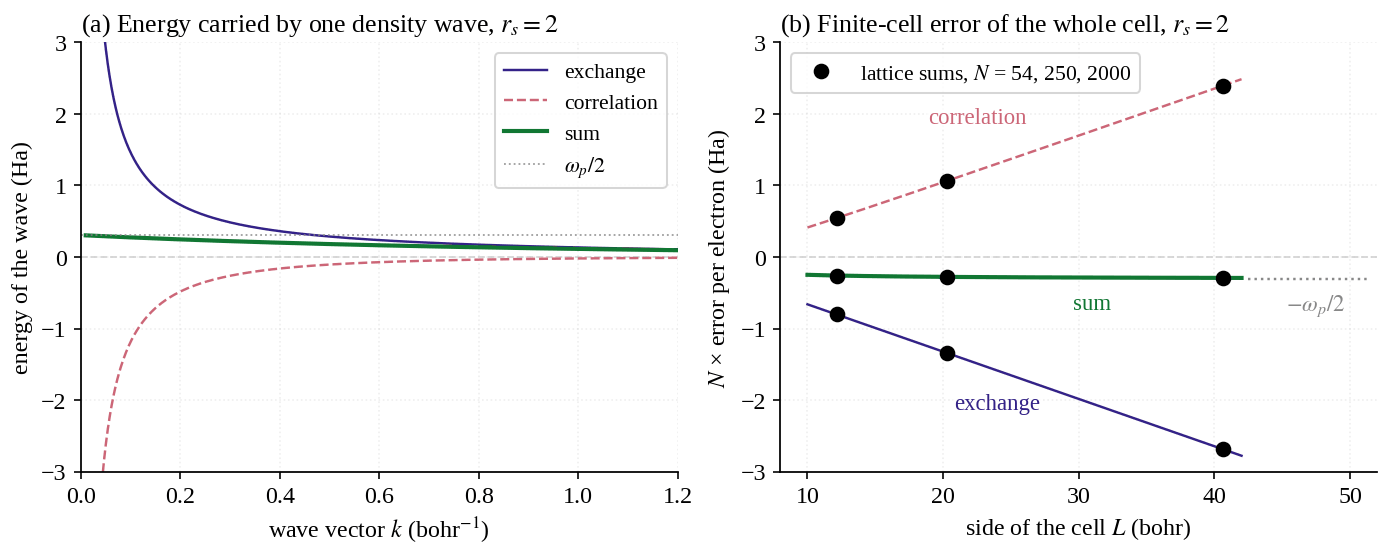

**Need.** A simulation of the uniform electron gas at $r_s=2$ must give the total energy per electron within 2 mHa of the infinite gas, with no size correction added afterwards. Choose the smallest suitable cell from the three marked in panel (b). The errors are averaged over twisted boundary conditions, with the electron number free to vary. Correlation is treated in the random-phase approximation, and each density wave is assumed to fluctuate as in the bulk.

**Choice.** Panel (b) shows errors of the whole cell, so multiply the tolerance by $N$. The allowed distance from zero is 0.11 Ha for 54 electrons, 0.50 Ha for 250 and 4.0 Ha for 2000. Compare these with the three dots on the green line. The first lies outside its limit; the second lies inside. Take $N=250$, with $L\approx20$ bohr. The margin is about 0.2 Ha for the cell, or 0.9 mHa per electron.

Apply the same test to the dots on the blue line: exchange alone would demand 2000 electrons. Correlation saves a factor of eight.

**Why the large error vanishes.** The neutralising background removes the wave at $k=0$, so a finite cell lacks the energy belonging to a small region of $k$ space around it, of width $2\pi/L$. Panel (a) shows what is lost there. Halve $k$ from 0.2 to 0.1 and the exchange curve doubles; correspondingly, doubling $L$ in panel (b) doubles the exchange error of the cell.

In the real balance of forces, a long density wave cannot keep that energy. Coulomb repulsion suppresses its fluctuations and turns it into a plasma oscillator of frequency $\omega_p$, whose zero-point energy $\omega_p/2$ stays finite as $k\to0$. That is where the green curve meets the left axis. The cell therefore lacks essentially one oscillator, however large it is, and the error per electron falls nearly as $1/N$, whereas exchange alone falls only as $N^{-2/3}$.